Student: I stress N oxide capacitors until each one breaks down, fit a Weibull law, and read off the time by which a small fraction F has failed. How precise is that time?

Lecturer: First the premises.

P1. The breakdown times t₁, …, t_N are independent. Each has the failure probability 1 − exp[−(t/η)^b], with scale η > 0 and slope b > 0.
P2. The data are complete: every sample is run to breakdown and its time is recorded.
P3. Both η and b are unknown, and both are estimated by maximum likelihood, with N ≥ 2.
P4. For a change of area, disjoint parts of the oxide fail independently, the logarithm of the survival probability is proportional to area, and the first breakdown anywhere ends the life of the device.

Now the conventions. Times are divided by a fixed time unit before a logarithm is taken, ln is the natural logarithm, and γ = 0.5772 is Euler's constant. A hat marks an estimate. "Large-N variance" means the variance of the limiting law of √N (estimate − true value), divided by N.

Student: Why the variance of ln t_F and not of t_F?

Lecturer: Because ln t_F is linear in suitable parameters. Set the failure probability equal to F:

(t_F/η)^b = −ln(1 − F).

Take the logarithm twice in all, and define

W = ln[−ln(1 − F)], μ = ln η, σ = 1/b.

Then

ln t_F = μ + σW. (1)

W is a fixed number once F is chosen. The data enter through μ̂ and σ̂.

Student: And if the product has more oxide than my test capacitor?

Lecturer: Let r be the product area divided by the test area. By P4 the log-survival is multiplied by r, so the product survives to time t with probability exp[−r(t/η)^b]. Setting this equal to 1 − F gives

r(t_F/η)^b = −ln(1 − F),
ln t_F = μ + σ(W − ln r). (2)

Define w = W − ln r. Both cases now read ln t_F = μ + σw, with r = 1 for the test area itself.

Student: More area means more places to fail. Shouldn't that count as more data?

Lecturer: The product is not what you measured. The likelihood contains your N test times, and r does not appear in it. The ratio changes the point at which the fitted line is read, and nothing else in the calculation.

Student: You say "the" maximum likelihood estimate. How do you know there is just one?

Lecturer: Write the log-likelihood in η and b:

ln L = N ln b − N b ln η + (b − 1) Σ ln tᵢ − Σ (tᵢ/η)^b.

At fixed b, put q = η^b. The part that depends on q is −N ln q − (Σ tᵢ^b)/q. Its derivative is positive for q < (Σ tᵢ^b)/N and negative above, so the maximum is at q = (Σ tᵢ^b)/N. Insert this value and differentiate with respect to b. The result is N g(b), where

g(b) = 1/b + (1/N) Σ ln tᵢ − R(b), R(b) = Σ tᵢ^b ln tᵢ / Σ tᵢ^b.

R(b) is a weighted mean of the ln tᵢ with weights proportional to tᵢ^b. Its derivative is the weighted variance of the ln tᵢ, which is not negative. Since 1/b falls strictly, g falls strictly. As b → 0, g → +∞. As b → ∞, R tends to the largest ln tᵢ, so g tends to the mean of the ln tᵢ minus their maximum. That is negative unless all times coincide, which has probability zero under P1. Hence g has one zero, with g positive below it and negative above it, and the likelihood has one maximum.

The change from (η, b) to (μ, σ) is one-to-one, so the same maximum gives μ̂ = ln η̂ and σ̂ = 1/b̂. The estimate of ln t_F is μ̂ + σ̂w.

Student: Fine, but those estimates have no closed form. How can you get their variances?

Lecturer: From the curvature of the log-likelihood. Let y = ln t and

z = (y − μ)/σ, u = e^z = (t/η)^b.

The failure probability in terms of y is 1 − exp(−e^z). Its derivative with respect to y is the density

f(y) = (1/σ) exp(z − e^z).

One sample therefore contributes

ℓ = −ln σ + z − u. (3)

The derivatives we need are ∂z/∂μ = −1/σ, ∂z/∂σ = −z/σ, ∂u/∂μ = −u/σ and ∂u/∂σ = −zu/σ. The first derivatives of ℓ, called the scores, are

∂ℓ/∂μ = (u − 1)/σ,
∂ℓ/∂σ = [z(u − 1) − 1]/σ.

Differentiate once more and change the sign:

−∂²ℓ/∂μ² = u/σ²,
−∂²ℓ/∂μ∂σ = (u − 1 + zu)/σ²,
−∂²ℓ/∂σ² = [2z(u − 1) − 1 + z²u]/σ². (4)

Student: Where does the 2 in the last line come from?

Lecturer: From two sources. Differentiating the prefactor 1/σ gives −[z(u − 1) − 1]/σ². Differentiating z(u − 1) with respect to z gives u − 1 + zu, and the chain rule multiplies it by −z/σ. The sum is

∂²ℓ/∂σ² = −[z(u − 1) − 1 + z(u − 1) + z²u]/σ².

The term z(u − 1) occurs twice.

Student: These still depend on the random u.

Lecturer: So we average them at the true parameters. By P1, the probability that u exceeds x is e^(−x), so u has the exponential law of mean 1. Its moments are gamma functions. With E for the mean,

E[u^s] = Γ(1 + s), E[u^s ln u] = Γ′(1 + s), E[u^s (ln u)²] = Γ″(1 + s).

The known values at 1 are Γ(1) = 1, Γ′(1) = −γ and Γ″(1) = γ² + π²/6. To move from 1 to 2, differentiate Γ(x + 1) = xΓ(x) once and twice, then set x = 1:

Γ′(2) = Γ(1) + Γ′(1) = 1 − γ,
Γ″(2) = 2Γ′(1) + Γ″(1) = γ² − 2γ + π²/6 = (1 − γ)² − 1 + π²/6.

Since z = ln u, this gives

E[u] = 1,
E[z] = −γ,
E[zu] = 1 − γ,
E[z²u] = (1 − γ)² − 1 + π²/6,
E[z(u − 1)] = (1 − γ) + γ = 1.

Write c = 1 − γ. The averages of the three lines of (4), each multiplied by σ², are

μμ: 1,
μσ: 1 − 1 + c = c,
σσ: 2 − 1 + c² − 1 + π²/6 = c² + π²/6.

They form the Fisher information matrix of one sample:

J = (1/σ²) × [ 1, c ; c, c² + π²/6 ], (5)

where the semicolon separates the rows.

Student: An average curvature is not a variance. What connects them?

Lecturer: Two steps. The first links the curvature to the scatter of the scores. The density integrates to 1 for every μ and σ. Write ∂ᵢ for the derivative with respect to parameter i. Differentiating ∫ f dy = 1 once gives

∫ (∂ᵢℓ) f dy = 0,

so each score has mean zero. Differentiating again gives

∫ (∂ᵢ∂ⱼℓ) f dy + ∫ (∂ᵢℓ)(∂ⱼℓ) f dy = 0.

The second integral is the covariance of the scores, and the first is −J. So the covariance matrix of the scores of one sample is J.

The second step links the scores to the estimates. Collect the parameters in θ = (μ, σ). At the maximum the summed score vanishes. Expand it about the true θ:

0 = (summed score at θ) − (summed negative curvature) × (θ̂ − θ) + remainder.

Divide by √N. By the central limit theorem the first term tends to a normal law with covariance J. By the law of large numbers, the summed negative curvature divided by N tends to J. Hence √N(θ̂ − θ) has the same limit as J⁻¹ times the scaled score, and its covariance is

J⁻¹ J J⁻¹ = J⁻¹. (6)

Student: You dropped the remainder.

Lecturer: Cramér's theorem on likelihood estimates permits that. Its conditions are that the range of y does not depend on the parameters, that J is finite and positive definite, that the density may be differentiated twice under the integral, and that near the true θ the third derivatives of ℓ stay below a function of y with finite mean. Here y covers the whole real line. J has first entry 1/σ² and determinant π²/(6σ⁴), both positive. The derivatives of ℓ are sums of powers of z, some multiplied by e^z, with coefficients that are smooth in σ. For parameters near the true ones they are bounded by powers of |ln t| times 1 + t^p with a fixed p > 0, and the Weibull law gives such products a finite mean. Similar bounds, multiplied by the density, allow differentiation under the integral. The theorem then supplies a root of the score equations that converges to the true θ and obeys (6). We showed that there is one root, so that root is our estimate.

Student: Then invert J.

Lecturer: The determinant of the matrix in (5) without its prefactor is c² + π²/6 − c² = π²/6. Therefore

J⁻¹ = σ² × [ 1 + 6c²/π², −6c/π² ; −6c/π², 6/π² ]. (7)

Dividing by N gives the large-N variances and covariance:

Var(μ̂) = (σ²/N)(1 + 6c²/π²),
Var(σ̂) = (σ²/N)(6/π²),
Cov(μ̂, σ̂) = −(σ²/N)(6c/π²).

Student: So I add Var(μ̂) and w² Var(σ̂).

Lecturer: That would omit the covariance. For the linear combination μ̂ + wσ̂ the variance is

Var(μ̂) + 2w Cov(μ̂, σ̂) + w² Var(σ̂)
= (σ²/N) [1 + (6/π²)(c² − 2cw + w²)]
= (σ²/N) [1 + (6/π²)(w − c)²].

Put back σ = 1/b, c = 1 − γ and w = W − ln r:

Var(ln t̂_F) = [1 + (6/π²)(W − ln r − 1 + γ)²] / (N b²). (8)

This is the result. For the test area, r = 1 and the term ln r disappears.

Student: Your covariance is negative. Doesn't it reduce the error?

Lecturer: It depends on the sign of w. The cross term is 2w Cov(μ̂, σ̂). At a low percentile w is negative, so the cross term is positive and the error grows. Leaving it out would make the projection look more precise than (8) says.

Student: Is there a way to see that without the matrix?

Lecturer: Split the estimate at w = c:

μ̂ + wσ̂ = (μ̂ + cσ̂) + (w − c)σ̂.

From (7), the covariance of μ̂ + cσ̂ with σ̂ is (σ²/N)(−6c/π² + 6c/π²) = 0. The two parts are uncorrelated in the large-N law, so their variances add. The first has variance σ²/N and gives the 1 in the bracket of (8). The second has variance (w − c)²(σ²/N)(6/π²) and gives the other term. The fitted line turns about a pivot at w = c, and the slope error acts through the lever arm w − c. For r = 1 the pivot lies at a failed fraction of 1 − exp(−e^c), which is 78.3 percent.

Student: So a larger product makes things worse?

Lecturer: If W already lies below the pivot, yes. With r > 1, ln r is positive, w moves further down, and the lever arm grows in magnitude.

Student: Suppose I insist that I know b. Does (8) still apply?

Lecturer: No, because P3 is changed. With σ fixed, μ is the one remaining parameter. Its information per sample is 1/σ², so Var(μ̂) = σ²/N = 1/(N b²). Since σw is then a known constant, ln t̂_F has this same variance at every F and every r. The second term in (8) is the price of estimating the slope from the same N samples.

Student: My capacitors are stressed at high voltage. The product runs at a lower one.

Lecturer: Add a premise: every lifetime at use equals the lifetime at stress multiplied by the same known factor k. Then ln k is added to ln t_F. A known constant has no variance, so (8) is unchanged. If ln k is instead estimated from separate, independent data, the variance of that estimate is added to (8).

Student: Now put in numbers. I have 30 capacitors with 10 nm of SiO₂, and I want the 0.1 percent lifetime.

Lecturer: Take them as a model oxide with an assumed true slope b = 5. The thickness does not occur in (8); the model is specified by b. The slope is used to evaluate the variance, while the fit still has to estimate it. For the test area,

W = −6.907,
W − 1 + γ = −7.330,
bracket in (8) = 33.66,
Var(ln t̂_F) = 0.0449.

The standard deviation of ln t̂_F is the square root, 0.212. One standard deviation corresponds to a factor of 1.24 in lifetime. Had the slope been known, the standard deviation would have been 0.0365, smaller by a factor of 5.80.

Student: And for a product with 100 times the test area?

Lecturer: Then W − ln r = −11.51, the bracket becomes 87.60, and the standard deviation rises to 0.342.

The standard deviation of ln t̂_F is plotted against the failed fraction F, with N = 30 and b = 5 held fixed, for the test area and for r = 100. Both curves with an estimated slope rise toward small F, and the larger product lies higher throughout. The test-area curve touches the known-slope line only at the pivot, F = 78.3 percent.

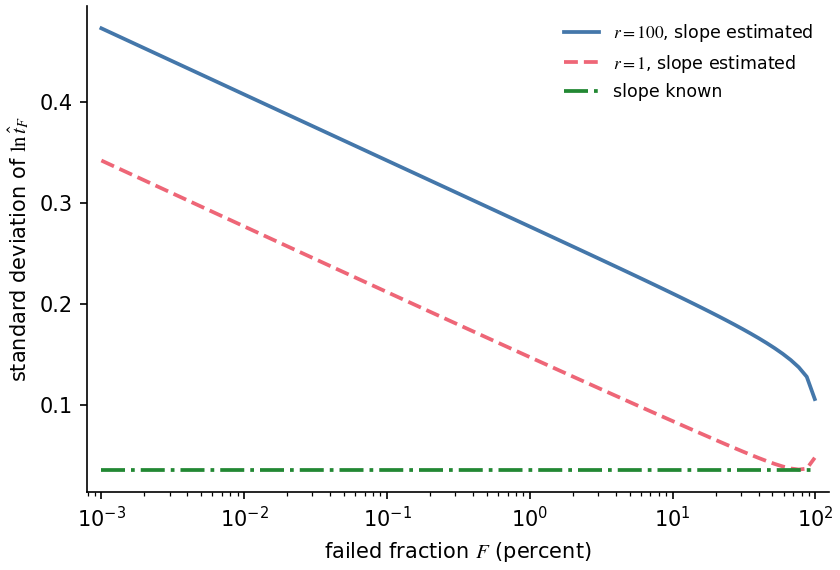

Student: I have to quote a lower bound, not a standard deviation.

Lecturer: Take the large-N normal law as a premise at N = 30, and keep the standard deviations at the model's slope. For a one-sided confidence of 95 percent, the bound on ln t_F lies 1.645 standard deviations below the estimate. The lower bound on the lifetime is therefore 0.706 times the estimated t_F for the test area, and 0.570 times the estimated t_F for the larger product.